# Freeze-out temperature of segregation during linear cooling

## Model and conventions

I consider a p/p+ epitaxial wafer: a lightly doped p layer of thickness $d_e$ on a heavily doped p+ substrate of thickness $d_s$. Dissolved copper moves between the two regions. I want the fraction of it that is left in the layer after the wafer has cooled at a constant rate.

Temperatures $T$ are absolute, energies are per atom, and $k_B$ is the Boltzmann constant. The cooling rate $B$ is a positive number, so $dT/dt=-B$. The total copper amount $N$ per unit wafer area is conserved, and $f$ is the fraction of $N$ that sits in the layer.

I work from five premises.

1. Copper is uniform within each region. An atom in the layer crosses to the substrate with probability $a(T)$ per unit time, and an atom in the substrate returns with probability $b(T)$ per unit time.
2. In equilibrium the concentrations have the ratio $C_s/C_e=S(T)=S_0\,e^{E/k_BT}$, with $E>0$. The substrate holds copper more strongly as the wafer cools.
3. The gettering rate $r=a+b$ follows $r(T)=r_0\,e^{-Q/k_BT}$, with $Q>0$.
4. The copper is dilute, so that $S$ and $r$ do not depend on $f$. There are no other sinks or sources.
5. The ramp is $T=T_0-Bt$, and the wafer is in segregation equilibrium at $T_0$.

## Step 1: the relaxation law

The layer loses $af$ and regains $b(1-f)$ per unit time. Hence

$$\frac{df}{dt}=-af+b(1-f)=-(a+b)f+b .$$

At fixed temperature the right side vanishes at $f_{eq}=b/(a+b)$. I insert this value and obtain

$$\frac{df}{dt}=-r(T)\,[f-f_{eq}(T)] .$$

The rate that matters is therefore the sum of the forward and backward rates.

To find $f_{eq}$ I use premise 2. The equilibrium ratio of the amount in the substrate to the amount in the layer is

$$K(T)=\frac{d_sC_s}{d_eC_e}=\frac{d_s}{d_e}\,S_0\,e^{E/k_BT},\qquad f_{eq}=\frac{1}{1+K}.$$

The premises are compatible with each other: $a=rK/(1+K)$ and $b=r/(1+K)$ are positive, add up to $r$ and give this equilibrium.

I also need the slope of $f_{eq}$. Since $dK/dT=-KE/(k_BT^2)$ and $K/(1+K)=1-f_{eq}$,

$$\frac{d\ln f_{eq}}{dT}=\frac{E\,(1-f_{eq})}{k_BT^2}>0 .$$

The equilibrium residue falls as the wafer cools.

The actual residue lags behind it. For $y=f-f_{eq}$ the relaxation law gives

$$\frac{dy}{dt}=-r\,y+B\,\frac{df_{eq}}{dT}.$$

The source term is positive and $y$ starts at zero, so $y\ge 0$ throughout the ramp. Thus $f\ge f_{eq}$, and $f$ never increases during cooling.

## Step 2: the remaining rate integral as a clock

I define the rate integral that remains below $T$ if the ramp is continued formally to absolute zero:

$$\Lambda(T)=\frac1B\int_0^T r(T')\,dT' .$$

It has no dimension and increases with $T$. Along the ramp $d\Lambda/dt=-r$, so it runs down as the wafer cools. Dividing the relaxation law by this relation removes the time:

$$\frac{df}{d\Lambda}=f-f_{eq}.$$

Multiplication by $e^{-\Lambda}$ turns the equation into

$$\frac{d}{d\Lambda}\left(f e^{-\Lambda}\right)=-f_{eq}\,e^{-\Lambda}.$$

I integrate from $0$ to $\Lambda_0=\Lambda(T_0)$ and write $f_\infty$ for the value of $f$ at $\Lambda=0$. With the equilibrium start,

$$f_\infty=f_{eq}(T_0)\,e^{-\Lambda_0}+\int_0^{\Lambda_0}f_{eq}\,e^{-\Lambda}\,d\Lambda .$$

The weights are positive, and their sum is $e^{-\Lambda_0}+(1-e^{-\Lambda_0})=1$. The final residue is therefore a weighted mean of the equilibrium residues passed on the way down. Temperatures with large $\Lambda$ are forgotten, because the copper still has time to adjust. Temperatures with small $\Lambda$ together carry little weight, because little exchange is left.

A real ramp stops at some $T_e>0$. Below $T_e$ the continued ramp would lower $f$, but since $df/dt\ge -rf$ it could not lower it by more than the factor $e^{-\Lambda(T_e)}$. This gives

$$f_\infty\le f(T_e)\le f_\infty\,e^{\Lambda(T_e)} .$$

When $\Lambda(T_e)$ is small, I may use $f_\infty$ for the residue at the end of the real ramp.

## Step 3: evaluating the remaining integral

I set $x=Q/(k_BT)$ and substitute $u=Q/(k_BT')$, for which $dT'=-(Q/k_B)\,du/u^2$:

$$\Lambda(T)=\frac{r_0Q}{k_BB}\int_x^\infty\frac{e^{-u}}{u^2}\,du .$$

The shift $u=x+v$ takes the largest value of the integrand out of the integral. Because $r_0Q/(k_BBx^2)=r_0k_BT^2/(QB)$, the result is

$$\Lambda(T)=G(T)\,g(x),\qquad G(T)=\frac{r(T)\,k_BT^2}{QB},\qquad g(x)=\int_0^\infty\frac{e^{-v}}{(1+v/x)^2}\,dv .$$

This is an identity. An equivalent form for computation is $\Lambda=(r_0T/B)\,E_2(x)$, with the exponential integral $E_2(x)=\int_1^\infty e^{-xs}s^{-2}ds$.

Next I bound $g$. Its denominator is at least one, so $g<1$. Integration by parts gives

$$g(x)=1-\frac2x\int_0^\infty\frac{e^{-v}}{(1+v/x)^3}\,dv .$$

The integral on the right is smaller than $g$ itself, hence $g>1-2g/x$. Together,

$$\frac{x}{x+2}<g(x)<1 .$$

For $Q\gg k_BT$ both bounds tend to one, and the remaining rate integral becomes

$$\Lambda(T)\simeq\frac{r(T)\,k_BT^2}{QB}.$$

The factor $k_BT^2/Q$ is the temperature interval over which $\ln r$ changes by one at its local slope. Divided by $B$, it is the time the ramp takes to cross that interval.

## Step 4: the freeze-out temperature

I define $T_f$ by setting the leading form to one:

$$\frac{r(T_f)\,k_BT_f^2}{QB}=1 .$$

The left side rises continuously from zero without bound as $T$ rises, so there is one solution. With $x_f=Q/(k_BT_f)$ the condition reads

$$x_f^2\,e^{x_f}=\frac{r_0Q}{k_BB}.$$

I take the positive square root and divide by two, which gives $(x_f/2)\,e^{x_f/2}=\tfrac12\sqrt{r_0Q/(k_BB)}$. This is the defining equation of the Lambert function $W$, the inverse of $z\mapsto ze^z$ for positive $z$. Therefore

$$T_f=\frac{Q}{2k_B\,W\!\left(\tfrac12\sqrt{r_0Q/(k_BB)}\right)} .$$

The definition has a second meaning. Written over temperature, the weight in the mean of Step 2 is

$$w(T)=\frac{r(T)}{B}\,e^{-\Lambda(T)} .$$

Its logarithmic derivative is $Q/(k_BT^2)-r/B$, which vanishes where $r\,k_BT^2/(QB)=1$. The derivative is positive below that temperature and negative above it. So $T_f$ is the temperature of largest weight per kelvin, provided that $T_0>T_f$. This statement does not need $Q\gg k_BT$.

## Step 5: how close the residue is to equilibrium at $T_f$

I now compare $f_\infty$ with $f_{eq}(T_f)$. The quantity I need is the logarithmic slope of the equilibrium residue on the clock $\Lambda$. From $d\ln\Lambda/dT=r/(B\Lambda)$ and $\Lambda=Gg$,

$$p(T)=\frac{d\ln f_{eq}}{d\ln\Lambda}
=\frac{E(1-f_{eq})}{k_BT^2}\,\frac{B\Lambda}{r}
=\frac EQ\,(1-f_{eq})\,g(x).$$

Since $g<1$, the slope obeys $0<p<E/Q$.

Let $T_1$ be the temperature at which the full integral equals one, $\Lambda(T_1)=1$, and let $T_0>T_1$. Integrating the slope away from $T_1$ gives two statements:

- for $\Lambda\ge1$: $\;f_{eq}(T_1)\le f_{eq}\le f_{eq}(T_1)\,\Lambda^{E/Q}$;
- for $\Lambda\le1$: $\;f_{eq}(T_1)\,\Lambda^{E/Q}\le f_{eq}\le f_{eq}(T_1)$.

I take $E\le Q$ for the moment. Then $\Lambda^{E/Q}\le\Lambda$ above one and $\Lambda^{E/Q}\ge\Lambda$ below one. The starting term fits the same scheme: I write it as $\int_{\Lambda_0}^\infty f_{eq}(T_0)\,e^{-\Lambda}d\Lambda$, and $f_{eq}(T_0)$ lies between $f_{eq}(T_1)$ and $f_{eq}(T_1)\Lambda$ in that range.

The lower bound on the mean contains

$$\int_0^1\Lambda e^{-\Lambda}d\Lambda+\int_1^\infty e^{-\Lambda}d\Lambda=\left(1-\frac2e\right)+\frac1e=1-\frac1e ,$$

and the upper bound contains

$$\int_0^1e^{-\Lambda}d\Lambda+\int_1^\infty\Lambda e^{-\Lambda}d\Lambda=\left(1-\frac1e\right)+\frac2e=1+\frac1e .$$

It remains to pass from $T_1$ to $T_f$. At $T_f$ the leading form is one, so $\Lambda(T_f)=g(x_f)<1$ and $T_1>T_f$. Integrating $p$ between the two temperatures gives

$$0<\ln\frac{f_{eq}(T_1)}{f_{eq}(T_f)}<\frac EQ\,\ln\frac1{g(x_f)}<\frac EQ\,\ln\left(1+\frac2{x_f}\right).$$

The combined result for $E\le Q$ and $T_0>T_1$ is

$$1-\frac1e<\frac{f_\infty}{f_{eq}(T_f)}<\left(1+\frac1e\right)\left(1+\frac2{x_f}\right)^{E/Q}.$$

This fixes what "close" means: the final residue equals the equilibrium value at $T_f$ up to a factor of order one.

## Step 6: the factor of order one

The factor itself follows in the limit $x_f\to\infty$ with $E/Q$, $S_0d_s/d_e$ and $T_0/T_f>1$ held fixed. From $\Lambda=Gg$ and $d\ln\Lambda/dT=r/(B\Lambda)$ I get $d\ln\Lambda/dx=-1/g$, whose magnitude exceeds one. At any fixed $\Lambda$ this means

$$|x-x_f|\le\left|\ln\frac{\Lambda}{g(x_f)}\right| .$$

The right side stays bounded while $x_f$ grows, so $T/T_f\to1$. Also $g\to1$ and $f_{eq}\to0$ there, and the slope $p$ tends to $E/Q$. Hence

$$\frac{f_{eq}}{f_{eq}(T_f)}\to\Lambda^{E/Q}$$

at fixed $\Lambda$. The ratio $f_{eq}/f_{eq}(T_1)$ stays below $1+\Lambda^{E/Q}$, which is integrable with the weight $e^{-\Lambda}$. By dominated convergence the limit may be taken under the integral. Since $\Lambda_0\to\infty$, the starting term vanishes and

$$\frac{f_\infty}{f_{eq}(T_f)}\to\int_0^\infty\Lambda^{E/Q}e^{-\Lambda}d\Lambda=\Gamma\!\left(1+\frac EQ\right).$$

The gamma function is convex for positive argument and equals one at arguments 1 and 2. For $0\le E/Q\le1$ the factor therefore does not exceed one, and its minimum is 0.886. For $E=2Q$ it is 2, and for $E=3Q$ it is 6. A segregation energy well above the rate activation energy thus spoils the simple rule, and the gamma factor has to be kept.

At finite $x_f$ I can keep the local slope $p_f=p(T_f)$ and the value $g_f=g(x_f)$. Treating $p$ as constant near freeze-out means $f_{eq}=f_{eq}(T_f)(\Lambda/g_f)^{p_f}$. Extending the weight integral to infinity then gives the estimate

$$f_\infty\approx f_{eq}(T_f)\,g_f^{-p_f}\,\Gamma(1+p_f).$$

## Step 7: dependence on the cooling rate

The logarithm of the freeze-out condition is $x_f+2\ln x_f=\ln[r_0Q/(k_BB)]$. Differentiation with respect to $\ln B$ gives $dx_f/d\ln B=-x_f/(x_f+2)$. Since $T_f=Q/(k_Bx_f)$,

$$\frac{dT_f}{d\ln B}=\frac{T_f}{x_f+2}.$$

I multiply by the slope of $\ln f_{eq}$ from Step 1:

$$\frac{d\ln f_{eq}(T_f)}{d\ln B}=\frac{E\,[1-f_{eq}(T_f)]}{Q+2k_BT_f}.$$

Slower cooling lowers the freeze-out temperature and the equilibrium residue there. The gain is a weak power of the cooling rate when $E$ is small compared with $Q$.

## Numerical illustration: copper in a model p/p+ wafer

I cool the wafer by 10 K every 60 s, which is 10 K per minute. The ramp starts at 1100 K and ends at 300 K. The layer is 0.001 cm thick, the substrate 0.07 cm, and the wafer contains 10¹² copper atoms per cm$^2$.

The exchange and segregation parameters are assumed: $Q=$ 0.8 eV, $r_0=$ 10⁵ s$^{-1}$, $E=$ 0.4 eV and $S_0=$ 1. The results below belong to this model and are not measured properties of copper in silicon.

**Freeze-out.** The dimensionless group $r_0Q/(k_BB)$ is 5.57 × 10⁹. The Lambert formula gives $x_f=$ 16.8 and

$T_f=$ 552.7 K.

The rate there is $r(T_f)=$ 0.00507 s$^{-1}$. The full remaining integral at $T_f$ is $g_f=$ 0.898, between its lower bound 0.894 and one. It reaches one at $T_1=$ 555.8 K.

**Residue.** At $T_f$ the equilibrium concentration ratio is $S=$ 4440, and the equilibrium fraction in the layer is $f_{eq}(T_f)=$ 3.22 × 10⁻⁶. Numerical integration of the weighted mean in Step 2 gives $f_\infty=$ 2.98 × 10⁻⁶. Their ratio is

$f_\infty/f_{eq}(T_f)=$ 0.928.

The estimate of Step 6, with $p_f=$ 0.449, gives 0.929 for the same ratio. The rigorous bounds of Step 5 are 0.632 and 1.45.

**End of the ramp.** The integral remaining at 300 K is $\Lambda(T_e)=$ 2.0 × 10⁻⁷, so $f(T_e)$ exceeds $f_\infty$ by at most the factor $e^{\Lambda(T_e)}$. The copper concentration left in the layer is $f_\infty N/d_e=$ 2.98 × 10⁹ cm$^{-3}$. This is 1100 times the equilibrium concentration at 300 K: the end temperature does not set the residue, whereas $T_f$ gives it to within the factor above.

The fraction of copper in the layer, actual and in equilibrium, is plotted against temperature for the lower part of this ramp, with $B$ fixed at 10 K per 60 s, $Q=$ 0.8 eV, $E=$ 0.4 eV and the other parameters as given above. Well above $T_f$ the two curves nearly coincide. Around $T_f$ they separate, and on further cooling $f$ levels off while $f_{eq}$ continues to fall.

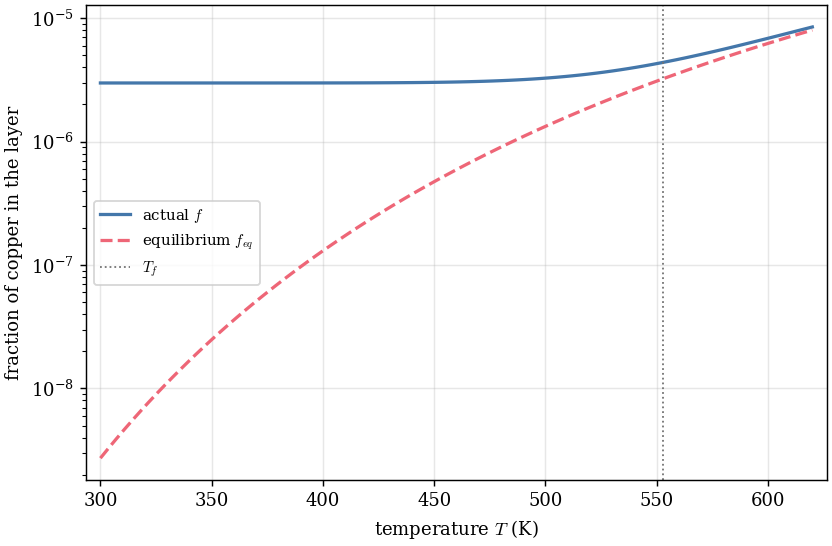

**Cooling rate.** The local sensitivity $dT_f/d\ln B$ is 29.4 K, and the residue $f_{eq}(T_f)$ varies locally as $B$ to the power 0.447.